RETENTION PENALTY OF A PERMANENT BUILT-IN FIELD

1. Model and conventions

Model CoFeB element: circular disc, diameter 30 nm, uniform magnetisation (macrospin), temperature 400 K.

- z is the film normal; x is the current axis.
- Unit magnetisation m = (sin θ cos φ, sin θ sin φ, cos θ).
- Effective perpendicular anisotropy field μ₀Hk = 0.4 T, demagnetisation included. No in-plane anisotropy.
- Permanent stray field μ₀Hx = 0.025 T, taken along +x.
- Reduced field h = Hx/Hk = 0.0625, with 0 < h < 1 throughout.
- Assumed saturation magnetisation Ms = 10⁶ A/m; assumed thickness 2 nm; V is the disc volume.

Energy in units of K V, where K = μ₀HkMs/2:

e(θ,φ) = sin²θ − 2h sin θ cos φ

At h = 0 the barrier is K V. In thermal units it is

Δ₀ = μ₀HkMsV/(2k_BT) = 51.2

Notation: b = barrier divided by its zero-field value; q = critical current divided by its zero-field value; r = q/b = relative current per unit barrier.

2. Critical current

The current exerts a damping-like torque with spin polarisation along y; a field-like torque is left out. Its strength is written as a field B_D proportional to the current, with a coefficient independent of h. Let j = B_D/(μ₀Hk).

For m in the x–z plane, the reduced effective field is (h, 0, cos θ). The static torque balance is

m × (h, 0, cos θ) + j m × (y × m) = 0

Its y component gives

j = cos θ (sin θ − h)

At j = 0 the up state sits at sin θ = h. Raising j turns m towards +x until the right-hand side reaches its maximum. Beyond that, this static state no longer exists. This defines the critical current.

Setting the derivative to zero, with s = sin θ:

1 − 2s² + hs = 0
s_c = [h + √(h² + 8)]/4
q = 2√(1 − s_c²) (s_c − h)

For small h, put θ = π/4 + δ:

j = 1/2 − h/√2 − δ² + hδ/√2 + third-order terms

The maximum is at δ = h/(2√2), to first order. Hence

q = 1 − √2 h + h²/4 + O(h³)

3. WRONG ATTEMPT: the barrier and the answers in this section are false

Every path from up to down crosses the equator θ = π/2. The lowest point there is at φ = 0, with energy

e(saddle) = 1 − 2h

The magnetisation starts along the film normal, so

e(start) = e(θ = 0) = 0

Subtract:

b_wrong = 1 − 2h
r_wrong = q/(1 − 2h)

Wrong answer for the setting: b = 0.8750, Δ = 44.80, r = 1.043.

4. Symptom

Put h = 1/2. The attempt gives zero barrier, so the up state should need no torque to remove it. Section 2 gives j_c = 0.185 at the same field, which is greater than zero. A state that resists a finite torque cannot have lost its barrier.

The energy shows the same conflict. At h = 1/2 there is a minimum at θ = 30°, φ = 0 with e = −1/4, while the saddle has e = 0. A barrier of 1/4 remains.

5. Faulty line

"e(start) = e(θ = 0) = 0."

Along φ = 0,

∂e/∂θ = 2 cos θ (sin θ − h)

At θ = 0 this equals −2h, not zero. The film normal is therefore not an equilibrium when h > 0. The saddle energy was right; the reference energy was wrong.

6. Mended derivation

Find the minimum first. Since cos φ ≤ 1 and sin θ ≥ 0,

e ≥ sin²θ − 2h sin θ = (sin θ − h)² − h² ≥ −h²

Equality holds for φ = 0 and sin θ = h. This gives two minima, one in each hemisphere, both with e = −h². In the setting the up minimum is tilted by 3.58° from the normal.

On the equator e = 1 − 2h cos φ ≥ 1 − 2h. The point φ = 0 is a saddle: there ∂²e/∂θ² = −2(1 − h) < 0 and ∂²e/∂φ² = 2h > 0.

The barrier is the difference between saddle and minimum:

b = (1 − 2h) − (−h²) = (1 − h)²

The current per unit barrier follows:

r = q/(1 − h)²
r = 1 + (2 − √2)h + (13/4 − 2√2)h² + O(h³)

To first order the field multiplies the barrier by 1 − 2h and the critical current by 1 − √2 h. The barrier falls faster, so the current per unit barrier rises with slope 2 − √2.

The slip leaves this slope unchanged, because b_wrong = b − h². It changes the next term:

r_wrong = 1 + (2 − √2)h + (17/4 − 2√2)h² + O(h³)

Agreement of the first-order terms therefore does not validate the wrong barrier.

The critical current stays above the mended barrier at every nonzero field shown, while the wrong barrier drops below both and reaches zero at h = 1/2. Plotted are q, b and b_wrong against the reduced field h, the only parameter they depend on; the vertical line marks the setting, h = 0.0625.

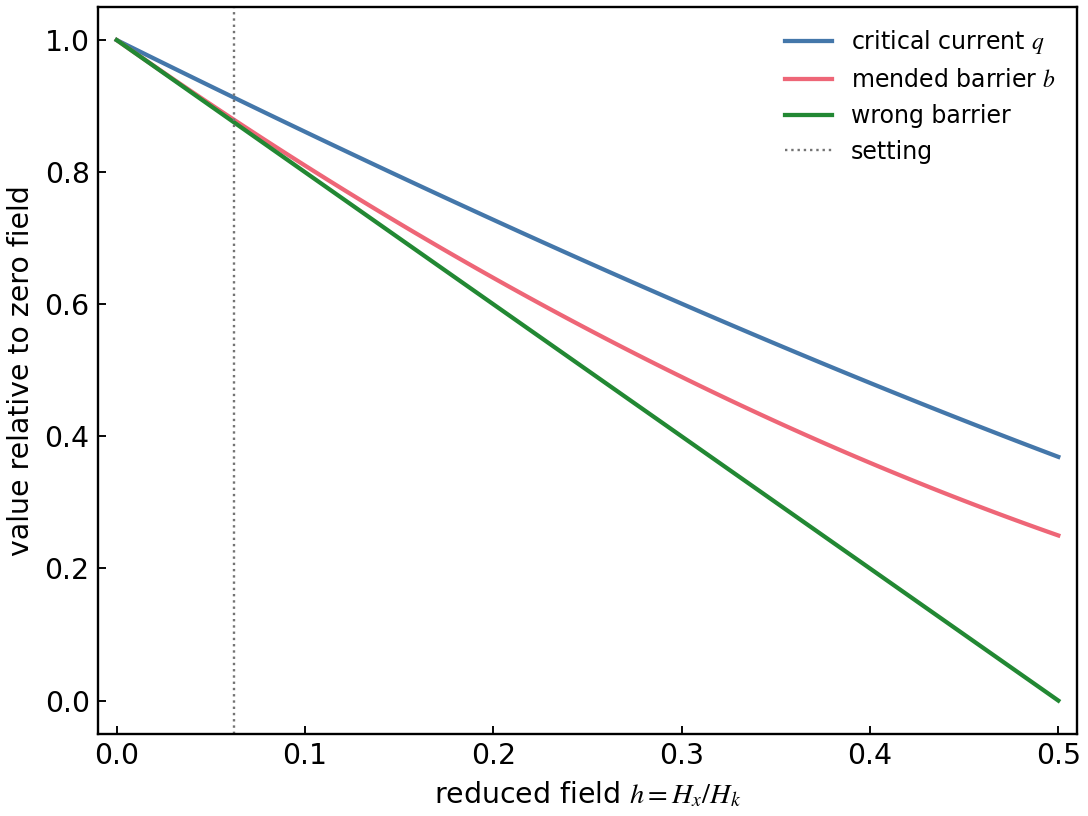

7. Size of the error in the setting

The values below use the full expression for q, which gives q = 0.9126.

Quantity | wrong | mended
Barrier factor b | 0.8750 | 0.8789
Thermal stability Δ | 44.80 | 45.00
Current per unit barrier r | 1.043 | 1.038

The barrier error is

Δ − Δ_wrong = Δ₀h² = 0.200

Use the Arrhenius law for the mean retention time, τ = τ_a exp(Δ), with the same attempt time τ_a in both calculations. Then

τ/τ_wrong = exp(Δ₀h²) = 1.22

The attempt understates the retention time by this factor. It also overstates the rise r − 1 by 12%.

The real field penalty remains after the correction:

Δ₀ − Δ = Δ₀(2h − h²) = 6.20

If τ_a is also taken as independent of the field, the retention time is divided by 493 relative to h = 0.

Design consequence: keep Ms, Hk, thickness and temperature fixed, and restore Δ₀ by enlarging the disc within the macrospin model. Since Δ is proportional to diameter squared, the diameter must grow by 1/(1 − h), to 32.00 nm. The wrong barrier would ask for 1/√(1 − 2h), or 32.07 nm.

The absolute values of Δ and the retention factors depend on the assumed Ms and thickness. The factors b, q and r depend on h alone.